Dear colleague,

The pair distribution of two ions can be obtained by switching on the charge of one of them and recording the mean potential it meets on the way. The seven problems below turn this into an identity, reduce the identity to Poisson–Boltzmann (PB) theory, and test the reduction on a 2:2 salt at 0.1 mol/L.

I use the primitive model with a common diameter. The ions are hard spheres of diameter $a$ with point charges $q_s$ at their centres, where $s$ labels the species. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, also inside the spheres. In SI units the pair energy is $q_sq_t/4\pi\varepsilon r$ for $r\ge a$, and it is infinite for $r<a$. I write $\beta=1/k_BT$, and $e$ is the elementary charge.

The statistics are classical and grand canonical, with activities $\zeta_s$. I assume that the bulk limit exists and is a homogeneous, isotropic fluid with number densities $n_s$ and $\sum_s n_sq_s=0$. Potentials are measured from the mean potential of the undisturbed bulk, and the potential around a fixed ion is taken to decay to zero far from it.

### Problem 1. Two fixed ions

Express the pair distribution $g_{st}(r)$ through partition functions with ions held fixed, and find its symmetry.

**Solution.** Put ion 1, of species $s$, at $\mathbf r_1$ and ion 2, of species $t$, at $\mathbf r_2$, a distance $r$ away. Define

$$\Xi(1,2)=\sum_{\{N_u\}}\prod_u\frac{\zeta_u^{N_u}}{N_u!}\int d\mathbf r^N\,e^{-\beta U}.$$

The integral runs over the $N=\sum_uN_u$ mobile ions, and $U$ contains all pair energies, including that between the two fixed ions. Define $\Xi(1)$ and $\Xi(2)$ in the same way with one fixed ion, and $\Xi_0$ with none.

To place an ion of species $s$ at $\mathbf r_1$ you can choose any of $N_s$ ions. Since $N_s/N_s!=1/(N_s-1)!$, relabelling the sum leaves one factor $\zeta_s$, so $n_s=\zeta_s\Xi(1)/\Xi_0$. A second such choice gives the pair density $n_sn_tg_{st}=\zeta_s\zeta_t\Xi(1,2)/\Xi_0$. The activities cancel in the ratio:

$$g_{st}(r)=\frac{\Xi(1,2)\,\Xi_0}{\Xi(1)\,\Xi(2)}.\tag{1}$$

The two ions enter on the same footing, and therefore $g_{st}(r)=g_{ts}(r)$.

### Problem 2. The charging identity

Give ion 2 the charge $\lambda q_t$, with $0\le\lambda\le1$, while its hard core and all other ions stay unchanged. Find how $g_{st}$ depends on $\lambda$ for $r\ge a$.

**Solution.** Let (1) define $g_{st}(r|\lambda)$. The hard cores do not depend on $\lambda$, and the Coulomb energy is linear in it:

$$\frac{\partial U}{\partial\lambda}=q_tV_2,\qquad V_2=\sum_{j\ne2}\frac{q_j}{4\pi\varepsilon|\mathbf r_j-\mathbf r_2|}.$$

Differentiating under the integral gives

$$\frac{\partial\ln\Xi(1,2)}{\partial\lambda}=-\beta q_t\langle V_2\rangle_{1,2},\qquad\frac{\partial\ln\Xi(2)}{\partial\lambda}=-\beta q_t\langle V_2\rangle_{2},$$

where the subscripts name the fixed ions. Neither $\Xi(1)$ nor $\Xi_0$ depends on $\lambda$.

Now write $\psi(1,2;3|\lambda)$ for the mean potential at $\mathbf r_3$ when ions 1 and 2 are fixed, and $\psi(2;3|\lambda)$ for that when ion 2 alone is fixed. Labels before the semicolon are fixed ions, and the label after it is the field point. When the field point is the centre of the fixed ion 2, that ion's own Coulomb term is omitted. The difference of the two averages is then $\psi(1,2;2|\lambda)-\psi(2;2|\lambda)$, in which the choice of the zero of potential cancels. Integration over $\lambda$ gives Kirkwood's charging identity:

$$\boxed{\ln g_{st}(r)=\ln g_{st}(r|0)-\beta q_t\int_0^1d\lambda\,\big[\psi(1,2;2|\lambda)-\psi(2;2|\lambda)\big]}\tag{2}$$

The integral, multiplied by $q_t$, is the reversible work of charging ion 2 beside ion 1, less the work of charging it in the bulk.

### Problem 3. Exclusion factor and fluctuation potential

Separate from (2) the Boltzmann factor of the mean potential around ion 1, and interpret what remains.

**Solution.** Let $\psi(1;3)$ be the mean potential when ion 1 alone is fixed. It does not depend on $\lambda$, and I abbreviate $\psi(1;2)=\psi_s(r)$. Define the fluctuation potential $\phi$ by

$$\psi(1,2;3|\lambda)=\psi(1;3)+\psi(2;3|\lambda)+\phi(1,2;3|\lambda).$$

At $\mathbf r_3=\mathbf r_2$ the bracket in (2) becomes $\psi_s(r)+\phi(1,2;2|\lambda)$. Hence

$$g_{st}(r)=\xi_s(r)\,e^{-\beta q_t\psi_s(r)-\Phi_{st}(r)},\qquad\Phi_{st}=\beta q_t\int_0^1d\lambda\,\phi(1,2;2|\lambda),\tag{3}$$

with the exclusion factor $\xi_s(r)=g_{st}(r|0)$.

An uncharged ion 2 merely forbids other centres within a distance $a$ of $\mathbf r_2$. At $\lambda=0$, therefore, $\Xi(1,2)/\Xi(1)$ is the probability that this region is empty when ion 1 is present, and $\Xi(2)/\Xi_0$ is the same probability in the bulk. By (1), $\xi_s$ is their ratio. With a common diameter it does not depend on $t$.

To interpret $\phi$, let $n_ug_u(3|1,2)$ be the density of species $u$ around the fixed pair, with ion 2 carrying $\lambda q_t$. Subtract Poisson's equations for the two single ions from that for the pair. The fixed point charges cancel, leaving

$$\nabla_3^2\phi=-\frac1\varepsilon\sum_un_uq_u\big[g_u(3|1,2)-g_{su}(1,3)-g_{tu}(2,3)+1\big],$$

where neutrality allows the added 1. Thus $\phi$ is the potential of that part of the pair's charge cloud which is not the sum of the two separate clouds. Within a distance $a$ of ion 2, for example, both $g_u(3|1,2)$ and $g_{tu}$ vanish. There the source of $\phi$ is minus the charge density of the cloud of ion 1.

You can equally well charge ion 1 instead of ion 2. Equating the two forms of (3) gives

$$\ln\frac{\xi_s}{\xi_t}-\Phi_{st}+\Phi_{ts}=\beta\,(q_t\psi_s-q_s\psi_t).\tag{4}$$

### Problem 4. Poisson–Boltzmann theory and its asymmetry

Drop both corrections by setting $\xi_s=1$ and $\Phi_{st}=0$ for $r\ge a$. Does $g_{st}=g_{ts}$ survive for a binary salt with $q_+=z_+e$ and $q_-=-z_-e$?

**Solution.** Equation (3) becomes $g_{st}=e^{-\beta q_t\psi_s}$, and Poisson's equation for $r>a$ closes:

$$\nabla^2\psi_s=-\frac1\varepsilon\sum_tn_tq_t\,e^{-\beta q_t\psi_s},\qquad\psi_s'(a)=-\frac{q_s}{4\pi\varepsilon a^2}.\tag{5}$$

The boundary condition is Gauss's law, since no other centre lies inside $r=a$. This is PB theory. By a modified PB theory I mean a closure that retains approximations to $\xi_s$ and $\Phi_{st}$ in (3).

The left side of (4) is now zero, so symmetry requires $\psi_s=q_sf(r)$ with one function $f$ for both species. Suppose that this holds. Put $v=\beta e^2f$ and $\nu=n_+z_+=n_-z_-$. The two equations (5) become

$$\nabla^2f=\frac\nu\varepsilon F_\pm(v),\qquad F_\pm(v)=\frac{e^{z_+z_-v}-e^{-z_\pm^2v}}{z_\pm}.$$

The function $v(r)$ is continuous, is not identically zero because of the boundary condition, and decays to zero. It therefore sweeps an interval ending at $v=0$, on which $F_+$ and $F_-$ must coincide. Their linear terms both equal $(z_++z_-)v$, but

$$F_+-F_-=-\tfrac12(z_+-z_-)(z_++z_-)^2v^2+O(v^3).$$

For $z_+\ne z_-$ this is a contradiction. **PB theory violates $g_{+-}=g_{-+}$ for a salt of unequal valences**, and the violation comes from its nonlinear terms.

### Problem 5. The symmetric salt

In the restricted primitive model (RPM) there are two species, with charges $\pm q$ and density $n$ each. Find a combination of pair distributions that isolates the dropped terms, and check the symmetry of PB theory.

**Solution.** Multiply the forms of (3) for a cation and for an anion around a central cation. The mean potential cancels:

$$g_{++}\,g_{+-}=\xi_+^2\,e^{-\Phi_{++}-\Phi_{+-}}.\tag{6}$$

PB theory sets this product to 1 at every $r\ge a$. If you determine both distributions for the model, a departure of their product from 1 measures the dropped terms without any knowledge of $\psi_+$.

For the PB equation around a central charge $q_0$, put $x=r/a$, $y=\beta q\psi$ and $k=\kappa a$, with $\kappa^2=2\beta nq^2/\varepsilon$. From here on $\nabla^2y=(xy)''/x$, and (5) reads

$$\nabla^2y=k^2\sinh y,\qquad y'(1)=-G,\qquad G=\frac{q_0}{q}\,\Gamma,\qquad\Gamma=\frac{\beta q^2}{4\pi\varepsilon a}.\tag{7}$$

Call the decaying solution $y_G(x)$. It is unique by the maximum principle, because $\sinh$ is increasing. Because $\sinh$ is also odd, $y_{-G}=-y_G$. PB theory thus gives $g_{+-}=g_{-+}=e^{y_\Gamma}$ and $g_{++}=g_{--}=e^{-y_\Gamma}$, so the two ions of the RPM pass the symmetry test.

### Problem 6. The contact potential

Find the contact value $y_G(1)$ for $G>0$, with a bound on the error.

**Solution.** With $\sinh y$ replaced by $y$, the solution of (7) is $Ge^{-k(x-1)}/[(1+k)x]$. For the nonlinear equation, add a second exponential with $m>k$:

$$\tilde y=\frac{(w-B)\,e^{-k(x-1)}+B\,e^{-m(x-1)}}{x}.$$

This trial function has the contact value $w$ and the residual

$$R=\nabla^2\tilde y-k^2\sinh\tilde y=B(m^2-k^2)\frac{e^{-m(x-1)}}{x}-k^2(\sinh\tilde y-\tilde y).$$

The conditions $\tilde y'(1)=-G$ and $R(1)=0$ give, in turn,

$$B(m-k)=P\equiv G-(1+k)w,\qquad B(m^2-k^2)=Q\equiv k^2(\sinh w-w).$$

Hence $m=Q/P-k$ and $B=P/(m-k)$ are functions of $w$. Fix $w$ by requiring $\int_1^\infty xe^{-k(x-1)}R\,dx=0$, which is

$$G-(1+k)w=k^2\int_1^\infty xe^{-k(x-1)}(\sinh\tilde y-\tilde y)\,dx.\tag{8}$$

By the mean value theorem, the error $\delta=y_G-\tilde y$ obeys $(-\nabla^2+k^2c)\,\delta=R$, where $c(x)\ge1$ is a value of $\cosh$. It also has $\delta'(1)=0$ and decays at infinity. For $c=1$, multiplying by $xe^{-k(x-1)}$ and integrating by parts would give

$$\delta(1)=\frac1{1+k}\int_1^\infty xe^{-k(x-1)}R\,dx.$$

For $c\ge1$ the maximum principle makes the Green function positive and no larger than that for $c=1$. The positive and negative parts of $R$ contribute to $\delta(1)$ with opposite signs, and by (8) their weighted integrals are equal in size. Therefore

$$|y_G(1)-w|\le\Delta=\frac1{2(1+k)}\int_1^\infty xe^{-k(x-1)}|R|\,dx.\tag{9}$$

### Problem 7. The 2:2 RPM at 0.1 mol/L

Take $q=2e$ and a salt concentration of 0.1 mol/L. As assumed model parameters take $T$ = 300 K, $\varepsilon_r$ = 80 and $a$ = 0.4 nm. Find the PB contact values. Then add a trace anion $\tau$ of charge $-e$ and the same diameter, and test the symmetry of its distribution with a cation.

**Solution.** Each species has the density $n$ = 0.0602 nm⁻³, and the screening length is $1/\kappa$ = 0.487 nm. This gives $k$ = 0.821 and $\Gamma$ = 6.96. The trace ion is taken at vanishing concentration, so it leaves $k$ unchanged, and the reduced potential around it is $-y_{\Gamma/2}$. Solving (8) and evaluating (9) for the two strengths gives:

| $G$ | linear value $G/(1+k)$ | $w$ | $m$ | $B$ | $\Delta$ |
|---|---|---|---|---|---|
| $\Gamma$ | 3.823 | 3.278 | 5.94 | 0.194 | 0.0265 |
| $\Gamma/2$ | 1.911 | 1.830 | 4.66 | 0.0386 | 0.0021 |

For the salt's own ions, PB theory gives $g_{+-}(a)\approx$ 26.5, bounded by (9) between 25.8 and 27.2. The like-ion value is the reciprocal, $g_{++}(a)\approx$ 0.038, because the closure sets the right side of (6) to 1.

For the pair of a cation and the trace ion there are two routes. Charging the trace ion in the potential of the cation gives

$\ln g_{+\tau}(a)=\tfrac12y_\Gamma(1)\approx$ 1.64, so that $g_{+\tau}(a)\approx$ 5.1.

Charging the cation in the potential of the trace ion gives

$\ln g_{\tau+}(a)=y_{\Gamma/2}(1)\approx$ 1.83, so that $g_{\tau+}(a)\approx$ 6.2.

With the linearised potentials both logarithms would equal $\Gamma/[2(1+k)]$. With the nonlinear ones they differ by

$D=y_{\Gamma/2}(1)-\tfrac12y_\Gamma(1)$ = 0.191 ± 0.015,

where the uncertainty is the sum of the bounds (9) with weights 1 and 1/2. The gap exceeds this uncertainty, so it belongs to the PB closure itself. Since (1) gives a single value for this pair, at least one of the two PB logarithms is wrong by 0.088 or more.

Do the two routes also disagree beyond contact? The plot shows $\ln g_{\tau+}=y_{\Gamma/2}$ and $\ln g_{+\tau}=\tfrac12y_\Gamma$ against $r/a$ at $k$ = 0.821 and $\Gamma$ = 6.96, approximated by the trial functions $\tilde y$ with the tabulated $w$, $m$ and $B$, together with the linearised result common to both routes. Both nonlinear curves lie below the linearised one, and although their gap shrinks as the potentials decay, charging the cation gives the larger value at every distance shown.

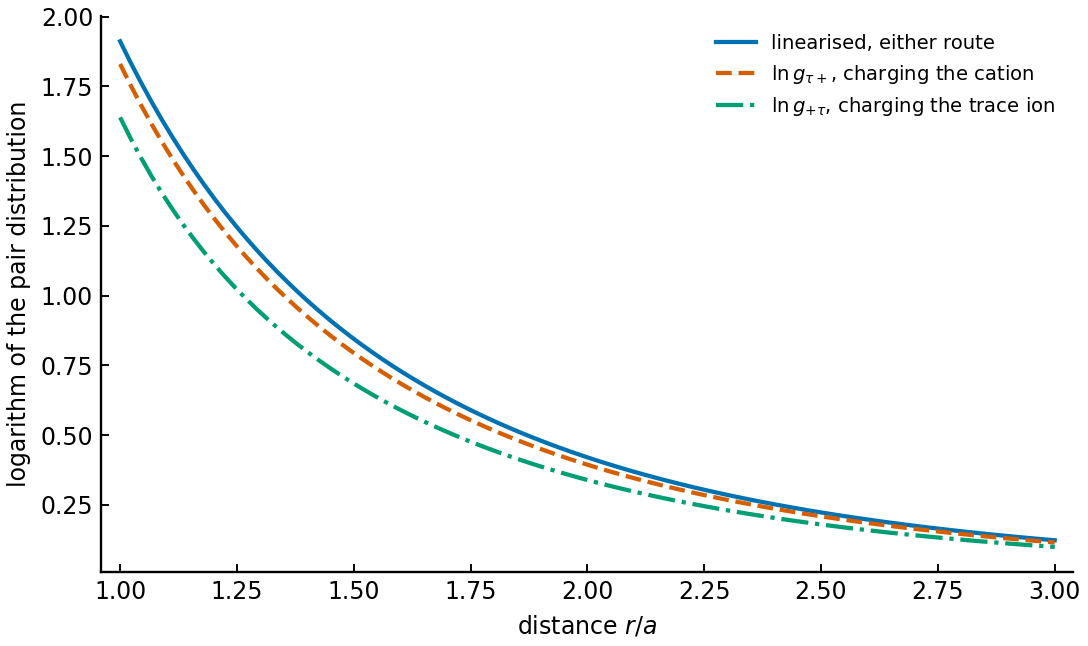

The gap $D$ is also the right side of (4) at contact, for $s=+$ and $t=\tau$, evaluated with the PB potentials. To restore the symmetry in this model solution while keeping those potentials, the exclusion factors and fluctuation potentials would have to supply $\ln(\xi_+/\xi_\tau)-\Phi_{+\tau}+\Phi_{\tau+}=D$, a free energy of about 0.19 $k_BT$.